Bogoliubov-Valatin transformation of a fermion pair

Two fermion modes coupled by a term that creates and destroys them together can be rewritten as two independent fermion modes, the quasiparticles. This page constructs the transformation, finds the quasiparticle vacuum and the four energy levels, and applies the result near the node of a model d-wave gap.

1. Premises and conventions

(a) There are two distinct fermion modes. Mode 1 is k↑ and mode 2 is −k↓, although the algebra does not depend on what the labels mean. With {X, Y} = XY + YX, their operators obey

  {cᵢ, cⱼ†} = δᵢⱼ,  {cᵢ, cⱼ} = {cᵢ†, cⱼ†} = 0.  (1)

The number operators are nᵢ = cᵢ†cᵢ. A dagger denotes the Hermitian conjugate and a star the complex conjugate.

(b) The Hamiltonian is

  H = ξ₁n₁ + ξ₂n₂ − Δ c₁†c₂† − Δ* c₂c₁.  (2)

The real energies ξ₁ and ξ₂ are measured from the chemical potential. "Ground state" means the lowest eigenstate of H, with no constraint on the particle number.

(c) The pairing amplitude Δ = |Δ| exp(iφ) is a given complex number, not an operator. If Δ = 0 we set φ = 0.

(d) The empty state |0⟩ satisfies c₁|0⟩ = c₂|0⟩ = 0. The other three basis states are

  |1⟩ = c₁†|0⟩,  |2⟩ = c₂†|0⟩,  |P⟩ = c₁†c₂†|0⟩.

The operator order in |P⟩ fixes the signs. From (1),

  c₁†|2⟩ = |P⟩,  c₂†|1⟩ = −|P⟩,  c₁|P⟩ = |2⟩,  c₂|P⟩ = −|1⟩.  (3)

We define the mean energy, the half difference and a combined energy:

  ξ = (ξ₁ + ξ₂)/2,  η = (ξ₁ − ξ₂)/2,  E = √(ξ² + |Δ|²).  (4)

If E = 0, then H = η(n₁ − n₂) is already diagonal, so from here on we take E > 0. The symmetric pair, ξ₁ = ξ₂, is the case η = 0. Sections 2 to 7 use these premises and place no further restriction on the sizes of ξ, η and Δ.

2. Writing H as a 2 × 2 quadratic form

The pairing term couples c₁ to c₂†, so we collect these two operators in a column Ψ = (c₁, c₂†)ᵀ. Its conjugate is the row Ψ† = (c₁†, c₂). By (1), ξ₂n₂ = ξ₂ − ξ₂c₂c₂†, and (2) becomes

  H = ξ₁c₁†c₁ − Δ c₁†c₂† − Δ* c₂c₁ − ξ₂c₂c₂† + ξ₂.

Each of the four operator terms is an entry of Ψ† times an entry of Ψ. Inserting ξ₁ = ξ + η and −ξ₂ = −ξ + η, and writing matrices row by row, gives

  H = Ψ†MΨ + η Ψ†Ψ + ξ₂,  M = [[ξ, −Δ], [−Δ*, −ξ]].  (5)

The half difference η multiplies the unit matrix, which a unitary change of basis leaves unchanged. The transformation that diagonalises M therefore depends on ξ and Δ but not on η.

3. The transformation

Introduce new operators with a real coefficient u and a complex coefficient v:

  γ₁ = u c₁ − v c₂†,  γ₂ = u c₂ + v c₁†.  (6)

They must obey the fermion rules (1). Expanding the anticommutators gives

  {γ₁, γ₁†} = {γ₂, γ₂†} = u² + |v|²,
  {γ₁, γ₂} = uv{c₁, c₁†} − vu{c₂†, c₂} = 0.

The second line vanishes because of the opposite signs in (6). The anticommutators {γ₁, γ₂†}, {γ₁, γ₁} and {γ₂, γ₂} vanish term by term, since none of them brings an operator together with its own conjugate. The remaining ones are Hermitian conjugates of these. The new operators are thus fermion operators provided that

  u² + |v|² = 1.  (7)

In terms of the column Γ = (γ₁, γ₂†)ᵀ, equation (6) reads

  Γ = UΨ,  U = [[u, −v], [v*, u]].

Condition (7) makes U unitary. Hence Ψ = U†Γ, or in components

  c₁ = u γ₁ + v γ₂†,  c₂ = u γ₂ − v γ₁†.  (8)

4. Choosing u and v

Substituting Ψ = U†Γ in (5) replaces M by UMU†. The first multiplication gives

  MU† = [[ξu + Δv*, ξv − Δu], [ξv* − Δ*u, −ξu − Δ*v]],

and the second gives

  UMU† = [[A, B], [B*, −A]],
  A = ξ(u² − |v|²) + u(Δv* + Δ*v),
  B = 2ξuv − Δu² + Δ*v².  (9)

The entry B multiplies γ₁†γ₂†, the term that creates two quasiparticles. We remove it by a suitable choice of u and v. Put

  u = cos θ,  v = exp(iφ) sin θ,  0 ≤ θ ≤ π/2.

This satisfies (7) and gives all three terms of B the common factor exp(iφ). The double-angle formulas then yield

  A = ξ cos 2θ + |Δ| sin 2θ,
  B = exp(iφ)(ξ sin 2θ − |Δ| cos 2θ).

So B vanishes when the unit vector (cos 2θ, sin 2θ) is parallel or antiparallel to (ξ, |Δ|). We take the parallel solution, which lies in the stated range of θ because |Δ| ≥ 0:

  cos 2θ = ξ/E,  sin 2θ = |Δ|/E.  (10)

Then A = (ξ² + |Δ|²)/E = E. Using cos²θ = (1 + cos 2θ)/2, sin²θ = (1 − cos 2θ)/2 and sin θ cos θ = (sin 2θ)/2, we obtain

  u² = (1 + ξ/E)/2,  |v|² = (1 − ξ/E)/2,  uv = Δ/(2E).  (11)

In this convention u is non-negative and v carries the phase of Δ. For Δ = 0 and ξ > 0, (11) gives u = 1, so γ₁ = c₁. For Δ = 0 and ξ < 0 it gives v = 1, so γ₁ = −c₂†, and creating this quasiparticle means removing a particle from mode 2.

5. The diagonal Hamiltonian

With B = 0, A = E and Ψ†Ψ = Γ†Γ, equation (5) becomes

  H = (η + E) γ₁†γ₁ + (η − E) γ₂γ₂† + ξ₂.

Now use γ₂γ₂† = 1 − γ₂†γ₂. The constant terms add up to η − E + ξ₂, which equals ξ − E because ξ₂ + η = ξ. The result is

  H = (ξ − E) + E₁ γ₁†γ₁ + E₂ γ₂†γ₂,
  E₁ = E + η,  E₂ = E − η.  (12)

For a symmetric pair both quasiparticles have the energy E = √(ξ² + |Δ|²). For unequal mode energies, E is evaluated at the mean ξ, and half the difference is added for one quasiparticle and subtracted for the other.

6. The vacuum and the four levels

The quasiparticle vacuum |G⟩ is the state annihilated by both γ₁ and γ₂. To find it, take a general state

  |ψ⟩ = z₀|0⟩ + z₁|1⟩ + z₂|2⟩ + z₃|P⟩

and apply (6), using the signs in (3):

  γ₁|ψ⟩ = z₁(u|0⟩ + v|P⟩) + (uz₃ − vz₀)|2⟩,
  γ₂|ψ⟩ = z₂(u|0⟩ + v|P⟩) − (uz₃ − vz₀)|1⟩.

Both vanish when z₁ = z₂ = 0 and uz₃ = vz₀. These conditions fix the state up to a factor, and by (7) its normalised form is

  |G⟩ = (u + v c₁†c₂†)|0⟩.  (13)

The other eigenstates follow by applying γ₁† = u c₁† − v* c₂ and γ₂† = u c₂† + v* c₁:

  γ₁†|G⟩ = (u² + |v|²)|1⟩ = |1⟩,
  γ₂†|G⟩ = (u² + |v|²)|2⟩ = |2⟩,
  γ₁†γ₂†|G⟩ = γ₁†|2⟩ = u|P⟩ − v*|0⟩.

Their energies are read from (12):

  no quasiparticle: ξ − E
  quasiparticle 1: ξ − E + E₁ = ξ + η = ξ₁
  quasiparticle 2: ξ − E + E₂ = ξ − η = ξ₂
  both quasiparticles: ξ − E + E₁ + E₂ = ξ + E

For η = 0 the levels are ξ − E, ξ (twice) and ξ + E.

The same levels follow directly from (2). Both pairing terms annihilate |1⟩ and |2⟩, so these are eigenstates with energies ξ₁ and ξ₂. On the other two basis states,

  H|0⟩ = −Δ|P⟩,  H|P⟩ = 2ξ|P⟩ − Δ*|0⟩.

The eigenvalues λ of this block satisfy λ(λ − 2ξ) − |Δ|² = 0, whose roots are ξ ± E.

Equation (13) also gives u and v their meaning. In |G⟩ the pair is empty with probability u² and full with probability |v|². Since c₂c₁|P⟩ = |0⟩, the expectation values in |G⟩ are

  ⟨n₁⟩ = ⟨n₂⟩ = |v|²,  ⟨c₂c₁⟩ = uv = Δ/(2E).  (14)

Furthermore, c₁†|G⟩ = u|1⟩ and c₁|G⟩ = v|2⟩. Adding a particle to mode 1 therefore changes the energy by E₁ and has weight u², where the weight is the squared norm of the resulting state. Removing a particle from mode 1 changes the energy by E₂ and has weight |v|².

7. When the vacuum is the ground state

Since E₁ + E₂ = 2E is positive, at most one quasiparticle energy is negative. By (12) there are three cases:

  |η| < E: both are positive, and the ground state is |G⟩.
  η > E: E₂ is negative, and the ground state is γ₂†|G⟩ = |2⟩.
  η < −E: E₁ is negative, and the ground state is γ₁†|G⟩ = |1⟩.

At |η| = E the vacuum is degenerate with one singly occupied state. The product of the quasiparticle energies is

  E₁E₂ = E² − η² = ξ₁ξ₂ + |Δ|².  (15)

A singly occupied state thus lies below |G⟩ when ξ₁ξ₂ < −|Δ|², which requires the two modes to lie on opposite sides of the chemical potential. In that ground state ⟨c₂c₁⟩ = 0, because c₂c₁ annihilates |1⟩ and |2⟩. The state |G⟩ remains an eigenstate with energy ξ − E, but it is then an excited state.

8. Illustration: a pair near a d-wave node

We take a model d-wave layer as a stand-in for Bi₂Sr₂CaCu₂O₈. Its band, gap function and parameters are assumed, and the results belong to the model, not to the compound. On a square lattice of spacing a, let

  ε(k) = −2t[cos(k_x a) + cos(k_y a)] − μ,
  Δ(k) = (Δ₀/2)[cos(k_x a) − cos(k_y a)].

The assumed values are a = 0.4 nm, hopping energy t = 200 meV, chemical potential μ = −200 meV and gap scale Δ₀ = 35 meV. The gap changes sign under a quarter turn of k and vanishes on the zone diagonals. A node is a point where ε and Δ both vanish. One lies at k_x = k_y = K, with cos(Ka) = −μ/(4t), so that K = 3.30 nm⁻¹.

Measure the wave vector from this node, with p⊥ along (1, 1)/√2, normal to the Fermi line ε = 0, and p∥ along (−1, 1)/√2, tangent to it:

  k_x = K + (p⊥ − p∥)/√2,  k_y = K + (p⊥ + p∥)/√2.

Expanding the cosines to first order gives

  ε = s⊥p⊥,  s⊥ = 2√2 ta sin(Ka) = 219 meV nm,
  Δ = s∥p∥,  s∥ = Δ₀a sin(Ka)/√2 = 9.59 meV nm.

We adopt these linear forms as the model near the node.

To obtain unequal mode energies, give each pair the total momentum 2ħq, with q along the p⊥ direction, and assume that Δ(k) does not depend on q. Mode 1 is now (k + q)↑ and mode 2 is (−k + q)↓. Each mode belongs to one pair, and the Hamiltonians of different pairs commute because each is bilinear in its own operators. Every pair can therefore be treated separately. Since ε(−k) = ε(k), the mode energies are ξ₁ = s⊥(p⊥ + q) and ξ₂ = s⊥(p⊥ − q), and (4) gives

  ξ = s⊥p⊥,  η = s⊥q,  E = √[(s⊥p⊥)² + (s∥p∥)²].  (16)

Consider the pair at p⊥ = 0.01 nm⁻¹ and p∥ = 0.4 nm⁻¹. It has ξ = 2.19 meV, Δ = 3.83 meV and E = 4.42 meV. Equation (11) gives

  u² = 0.748,  |v|² = 0.252,  uv = 0.434.

These coefficients do not depend on q, and neither do the levels ξ − E = −2.22 meV and ξ + E = 6.61 meV. On the other side of the node, at −p∥, the signs of Δ and v are reversed, while the energies and probabilities are the same.

For q = 0, both quasiparticles cost 4.42 meV, and the two singly occupied states are degenerate at 2.19 meV.

For q = 0.015 nm⁻¹, the half difference is η = 3.29 meV, so E₁ = 7.70 meV and E₂ = 1.13 meV. The singly occupied levels are ξ₁ = 5.48 meV and ξ₂ = −1.10 meV. Mode 2 has dropped below the chemical potential, but |G⟩ is still the ground state.

The crossing η = E occurs at q = E/s⊥ = 0.0202 nm⁻¹.

For q = 0.03 nm⁻¹, beyond the crossing, η = 6.57 meV, so E₁ = 11.0 meV and E₂ = −2.16 meV. The ground state is now |2⟩, at ξ₂ = −4.38 meV, and the ground-state pair amplitude ⟨c₂c₁⟩ has fallen from 0.434 to zero. By (16), the pairs with E < η fill an ellipse centred on the node, with semi-axes q = 0.03 nm⁻¹ along p⊥ and q s⊥/s∥ = 0.686 nm⁻¹ along p∥. Among the pairs near this node, to which (16) applies, those inside the ellipse have the singly occupied ground state |2⟩, and those outside it have the paired ground state (13).

Compared with the levels ξ ± E, which do not depend on q, the singly occupied levels ξ₁ and ξ₂ move apart linearly as q grows. The figure shows all four for the pair at p⊥ = 0.01 nm⁻¹ and p∥ = 0.4 nm⁻¹. The lowest line at each q is the ground state, which changes from |G⟩ to |2⟩ at q = 0.0202 nm⁻¹, where ξ₂ crosses ξ − E, and not where ξ₂ crosses zero.

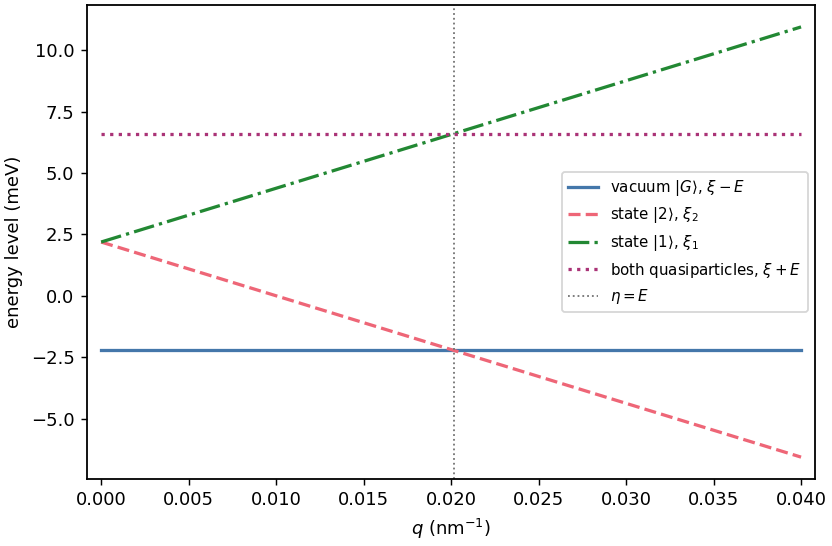

